Ignition threshold of autocatalytic etching in a stirred boundary layer

An etch is autocatalytic when its surface reaction releases more of a dissolved catalyst than it consumes. In the model defined below, a trace of catalyst multiplies and the etch ignites when

g k > (D/L) coth(d/L), with L = √(D/k_d).

Here g k is the net surface production of catalyst per unit concentration, D is the catalyst's diffusion coefficient, k_d is its decay constant in the liquid, and d is the distance from the wafer to a catalyst-free bulk. When the inequality is reversed, the etch dies out after removing a finite depth.

1. Premises and conventions

The model stands for silicon under an acid etchant with a nitrous species as catalyst. It consists of the following assumptions, which are also the range of validity of the results.

P1. Geometry. The wafer is flat and lies at x = 0. Liquid at rest fills 0 < x < d, and nothing varies along the wafer. The surface is held at x = 0 in the transport problem, however much has been etched.

P2. One variable. The catalyst is described by a single concentration c(x,t). The temperature and the concentrations of all other reactants are constant, and no bubbles form.

P3. Surface reaction. The solid is removed at a rate r, in moles per unit area and time, that depends on the surface concentration cₛ = c(0,t). Each mole removed gives a net g > 0 moles of catalyst, counted as released minus consumed. We use two rate laws,

linear: r = k cₛ,

saturating: r = k cₛ/(1 + cₛ/c*).

The constant k > 0 is a velocity and c* > 0 is a concentration. The two laws have the same slope at cₛ = 0, and both obey r ≤ k cₛ. The etch velocity is v = Ω r, where Ω is the molar volume of the solid.

P4. Liquid. The catalyst diffuses by Fick's law with constant D > 0 and decays at the rate k_d c per unit volume, with constant k_d > 0.

P5. Bulk. At x = d the layer meets a well-mixed, catalyst-free reservoir, so c(d,t) = 0. Stirring enters through d alone: stronger stirring means a smaller d. Section 8 replaces this premise by one for the free surface of a puddle.

P6. Seed. The initial profile c(x,0) is bounded, piecewise continuous and non-negative, and it contains a non-zero amount of catalyst.

A prime means ∂/∂x, fluxes count as positive away from the wafer, and integrals over x run from 0 to d. We say that the etch ignites if, under the linear law, the amount of catalyst grows without bound from every seed. We say that it is extinguished if the total depth etched over infinite time is finite.

2. Balance equations

The catalyst flux is −D c′. The concentration in a thin slice changes by the difference of the fluxes through its faces, less the decay inside it:

∂c/∂t = D c″ − k_d c. (1)

The surface stores no catalyst, so its net production leaves as a diffusive flux. Together with P5 this gives the boundary conditions

−D c′(0,t) = g r, c(d,t) = 0. (2)

Since r vanishes at cₛ = 0, the state c = 0 solves (1) and (2) for all parameter values. It describes a wafer that does not etch, and ignition is an instability of this state. The ratio r/cₛ is bounded, so the maximum principle for the diffusion equation applies and a non-negative seed stays non-negative.

3. The steady profile and the loss velocity

In a steady state, (1) becomes c″ = c/L², where

L = √(D/k_d) (3)

is the decay length. The general solution is a combination of sinh((d − x)/L) and cosh((d − x)/L). The condition c(d) = 0 removes the second, which leaves

c(x) = cₛ ψ(x), ψ(x) = sinh((d − x)/L)/sinh(d/L). (4)

Differentiating at x = 0 gives the flux that the liquid draws from the surface:

−D c′(0) = K cₛ, K = (D/L) coth(d/L). (5)

We call K the loss velocity. It has two parts. The flux into the reservoir is

−D c′(d) = (D/L) cₛ/sinh(d/L).

The decay within the layer is k_d cₛ ∫ψ dx, with

∫ψ dx = L (cosh(d/L) − 1)/sinh(d/L) = L tanh(d/(2L)). (6)

Because k_d L = D/L, the two parts add up to K cₛ. Dividing the first by the sum shows that a fraction 1/cosh(d/L) of the catalyst reaches the reservoir, while the rest decays on the way.

Under the linear law the surface supplies g k cₛ. A steady state therefore needs (g k − K) cₛ = 0, and one with cₛ > 0 exists precisely when g k = K. Sections 4 and 5 show that this equality separates growth from decay.

4. The growth rate

Take the linear law and try c = exp(s t) w(x) with real s and w(0) = 1. Equation (1) and the condition at x = d give

D w″ = (k_d + s) w, w(d) = 0. (7)

Define z = (k_d + s) d²/D and y = √|z|. For z > −π²/4 the solution is

w = sinh(y(1 − x/d))/sinh y for z > 0,

w = 1 − x/d for z = 0,

w = sin(y(1 − x/d))/sin y for −π²/4 < z < 0.

In each case w falls monotonically from 1 at the wafer to 0 at x = d. The loss velocity of this profile is

Λ(s) = −D w′(0) = (D/d) f(z), (8)

where f = y coth y for z > 0, f = 1 for z = 0, and f = y cot y for z < 0. At s = 0 we have y = d/L and w = ψ, so Λ(0) = K.

The remaining boundary condition reads Λ(s) = g k. In terms of the Damköhler number Da = g k d/D it is

f(z) = Da. (9)

To count the roots of (9), differentiate both branches with respect to y:

d(y coth y)/dy = (sinh 2y − 2y)/(2 sinh² y) > 0,

d(y cot y)/dy = (sin 2y − 2y)/(2 sin² y) < 0.

The signs follow from sin 2y < 2y < sinh 2y for y > 0. On the first branch y rises with z, and on the second it falls as z rises. Hence f increases with z on both. Both branches tend to 1 as y → 0, so f is continuous at z = 0. Finally, f tends to 0 as z → −π²/4 and grows without bound as z → ∞.

For every Da > 0, equation (9) thus has one root z₀ in this range. The corresponding growth rate is

s₀ = D z₀/d² − k_d. (10)

Since Λ increases with s, and Λ(s₀) = g k while Λ(0) = K, the sign of s₀ is the sign of g k − K.

5. An arbitrary seed

A general seed does not have the shape w. To follow it, choose any s in the range of section 4 and use the corresponding w as a weight:

M(t) = ∫ w c dx.

Insert (1) in dM/dt and integrate the diffusion term by parts twice:

dM/dt = D [w c′ − w′ c] + ∫ (D w″ − k_d w) c dx,

where the bracket is its value at x = d minus its value at x = 0. At x = d it vanishes, because w and c both vanish there. The lower end contributes −D c′(0) + D w′(0) cₛ, which equals g r − Λ(s) cₛ by (2) and (8). By (7) the integral equals s M. Therefore

dM/dt = s M + g r − Λ(s) cₛ. (11)

No form of r was used, so (11) holds for both rate laws.

Above the threshold. Take the linear law and choose s = s₀. The last two terms of (11) cancel, and

M(t) = M(0) exp(s₀ t). (12)

By P6, M(0) > 0. Since w ≤ 1, the amount of catalyst per unit area, ∫c dx, is at least M. For g k > K the rate s₀ is positive, so this amount grows without bound from every seed. Under the saturating law, r ≤ k cₛ turns (12) into the upper bound M(t) ≤ M(0) exp(s₀ t).

Below the threshold. Choose s = 0 and write W(t) = ∫ψ c dx for the corresponding M. Equation (11) becomes

dW/dt = g r − K cₛ.

For either rate law cₛ ≥ r/k, and so

dW/dt ≤ −(K − g k) r/k.

Let g k < K. Integrate from time 0 to time t and use W(t) ≥ 0. The time integral of r is then at most k W(0)/(K − g k), however large t is. Multiplying by Ω bounds the total etched depth Δ:

Δ ≤ Ω k W(0)/(K − g k). (13)

The etch is extinguished, whatever the size of the seed.

At the threshold. For g k = K and the linear law, dW/dt = 0. The weighted amount of catalyst keeps its initial value.

The three cases together give the ignition criterion:

g k > (D/L) coth(d/L). (14)

6. Limits and the effect of stirring

Slow decay. With y = d/L, criterion (14) reads Da > y coth y. The quantity y² = k_d d²/D is the ratio of the diffusion time d²/D to the catalyst lifetime 1/k_d. For y > 0,

1 < y coth y < 1 + y²/3. (15)

The left inequality holds because f increases from f(0) = 1. For the right one, consider p(y) = (1 + y²/3) sinh y − y cosh y. It vanishes at y = 0, and its derivative is (y/3)(y cosh y − sinh y), which is positive by the left inequality. Hence p > 0, and division by sinh y gives the claim.

The threshold value of Da therefore exceeds 1 by less than d²/(3L²). In the limit of slow decay, d/L → 0, the criterion becomes

g k d/D > 1. (16)

Thick layer. As d increases, coth(d/L) falls monotonically towards 1, so K falls towards D/L = √(D k_d). If g k ≤ √(D k_d), no thickness allows ignition, because K exceeds √(D k_d) at every finite d.

Critical thickness. If g k > √(D k_d), the equation g k = K has one solution for d,

d_crit = L artanh(D/(g k L)). (17)

The etch ignites for d > d_crit and is extinguished for d < d_crit. Since artanh u > u for 0 < u < 1, d_crit is larger than D/(g k), and it tends to that value as k_d → 0.

Stirring. Suppose that an etch is running and that stirring suddenly reduces d to a value below d_crit. We take this step to remove the catalyst beyond the new d and to leave the profile nearer the wafer unchanged. That profile is a seed in the sense of P6, and (13) bounds the depth etched from then on. Strong stirring thus extinguishes the etch, although by P2 the supply of the other reactants is unchanged.

7. The ignited steady state

Under the saturating law a steady profile still has the form (4). Equating supply and loss gives

g k cₛ/(1 + cₛ/c*) = K cₛ.

Besides cₛ = 0 this has the solution

cₛ = c* (g k/K − 1), (18)

which is positive precisely when (14) holds. In this state r = K cₛ/g, so the etch velocity is

v = Ω k c* (1 − K/(g k)). (19)

The velocity falls continuously to zero as d is reduced to d_crit.

A small seed cannot stay small above the threshold. Suppose that cₛ remained at or below some ε > 0 smaller than the value (18). Then g r ≥ a cₛ with a = g k/(1 + ε/c*), and a > K. By section 4 there is an s₁ > 0 with Λ(s₁) = a, and (11) gives dM/dt ≥ s₁ M, so M would grow without bound. But the maximum principle keeps c below the larger of ε and the maximum of the seed, so M is bounded. This contradiction shows that cₛ passes every level below (18).

To test the state (18) against small disturbances, linearise (1) and (2) about it. The disturbance obeys the linear problem with g k replaced by

g dr/dcₛ = g k/(1 + cₛ/c*)² = K²/(g k).

For g k > K this is less than K, so the growth rate of section 4 is negative. A disturbance of mixed sign is the difference of two non-negative ones, and (12) makes the weighted amount of each decay. In this sense the ignited state is linearly stable.

8. A stagnant puddle

In a puddle on a horizontal wafer, d is the depth of the liquid and the plane x = d is a free surface. In place of P5 we assume a constant depth and a catalyst-free gas above the liquid, into which the catalyst escapes with a transfer velocity h ≥ 0:

−D c′(d,t) = h c(d,t). (20)

With β = h L/D, the steady solution of (1) that meets (20) is proportional to

cosh((d − x)/L) + β sinh((d − x)/L).

Its value at the wafer is cosh(d/L) + β sinh(d/L), and its flux there is (D/L)(sinh(d/L) + β cosh(d/L)). The ratio of flux to value is the loss velocity

K_h = (D/L)(T + β)/(1 + β T), T = tanh(d/L). (21)

The argument of section 5 carries over. For s ≥ 0, take as weight this profile with k_d replaced by k_d + s, scaled to w(0) = 1. Both w and c obey (20), so w c′ − w′ c again vanishes at x = d and (11) holds. For g k < K_h the bound (13) follows with K_h in place of K.

For g k > K_h we need a positive root of Λ(s) = g k. The derivative of (21) with respect to β is (D/L)(1 − T²)/(1 + β T)², which is positive. Hence Λ(s) is at least its value for h = 0, namely D q tanh(q d) with q = √((k_d + s)/D), and this grows without bound with s. As Λ is continuous and Λ(0) = K_h, a root s₀ > 0 exists, and (12) gives ignition.

The puddle therefore ignites when g k > K_h. For h → ∞ the free surface is a perfect sink, K_h tends to K, and criterion (14) applies with d equal to the depth. For h = 0 the puddle is closed and K_h = (D/L) tanh(d/L). Every finite h > 0 gives a threshold between these two.

The derivative of (21) with respect to T is (D/L)(1 − β²)/(1 + β T)², and T increases with d. Making the puddle shallower thus raises the threshold if h > D/L and lowers it if h < D/L.

9. Numerical illustration

A stagnant puddle of depth 1000 µm lies on a horizontal wafer, and its free surface is taken as a perfect sink. All of the following parameters are assumed, so the results belong to the model and not to a particular etchant:

D = 2 × 10⁻⁹ m²/s
k_d = 0.002 s⁻¹
k = 5 µm/s
g = 2
c* = 100 mol/m³
Ω = 12 cm³/mol

The production velocity is g k = 10 µm/s, and (3) gives L = 1 mm. The thick-layer loss velocity D/L = 2 µm/s is smaller than g k, so a critical thickness exists. Equation (17) gives d_crit = 203 µm. The slow-decay form (16) gives 200 µm.

For the puddle, (5) gives K = 2.63 µm/s. Production exceeds loss by the factor 3.81, and the etch ignites. With Da = 5, equations (9) and (10) give s₀ = 0.0480 s⁻¹, an e-folding time of 20.8 s. Multiplying the weighted amount M by 1000 takes 144 s under the linear law, and at least that long under the saturating law.

By (18) and (19), the ignited steady state has cₛ = 281 mol/m³ and v = 4.42 nm/s. Of the net catalyst production, 64.8 % leaves through the free surface and the rest decays in the puddle.

Ignition of this puddle does not depend on the choice of a perfect sink. For an assumed h = 20 µm/s, (21) gives K_h = 2.50 µm/s, and for a closed puddle it gives 1.52 µm/s. Both are below g k.

Comparing the production g k = 10 µm/s with the loss velocities (5) and (21) as d varies, at fixed L = 1 mm, shows where the etch ignites: wherever the loss curve in the figure lies below the production line. The curve for a perfect sink crosses that line at d_crit = 203 µm, the curve for h = 20 µm/s crosses it at a smaller depth, and the curve for a closed puddle stays below it at every depth. For d much larger than L the outer boundary no longer matters, and all three approach D/L = 2 µm/s.

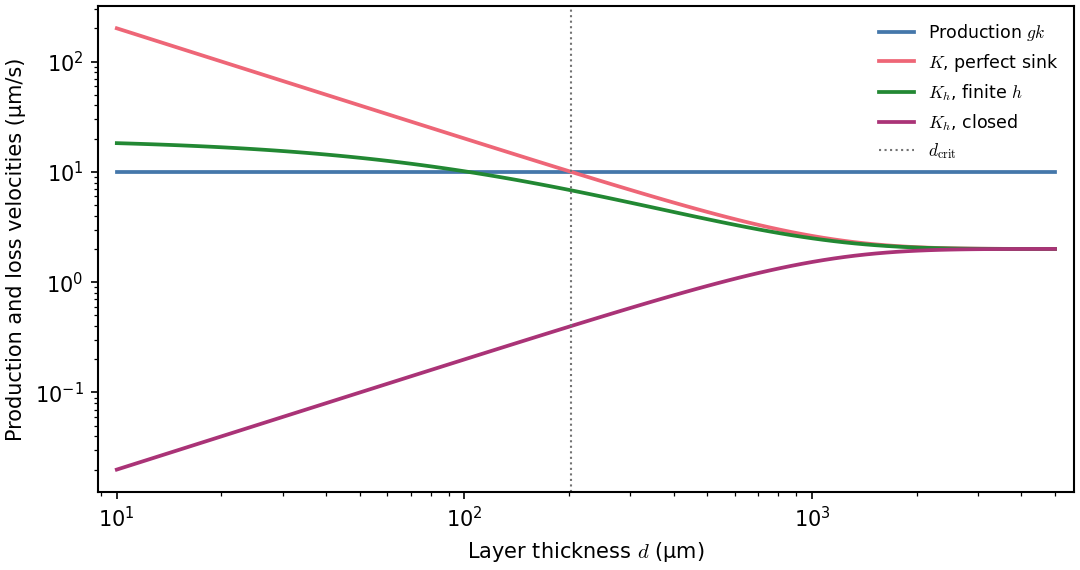

Now let the same liquid be flushed over the wafer, so that a stirred, catalyst-free bulk begins at a smaller distance d. The table gives K from (5), s₀ from (9) and (10), and the steady velocity v, which is (19) above the threshold and zero below it. The first row is the puddle.

d (µm) | K (µm/s) | g k/K | s₀ (s⁻¹) | v (nm/s)
1000 | 2.63 | 3.81 | 0.0480 | 4.42
400 | 5.26 | 1.90 | 0.0438 | 2.84
150 | 13.4 | 0.744 | −0.0654 | 0
50 | 40.0 | 0.250 | −1.55 | 0

Finally, let the steadily etching puddle be switched suddenly to d = 50 µm. The concentration left in this layer is nowhere above the puddle's surface value cₛ, so (6) gives W(0) ≤ cₛ L tanh(d/(2L)) with the new d. The weighted amount M then falls at least as fast as an exponential with time constant 0.643 s. By (13), a wafer that was etching at 4.42 nm/s loses no more than a further 14.0 nm once the stirring starts.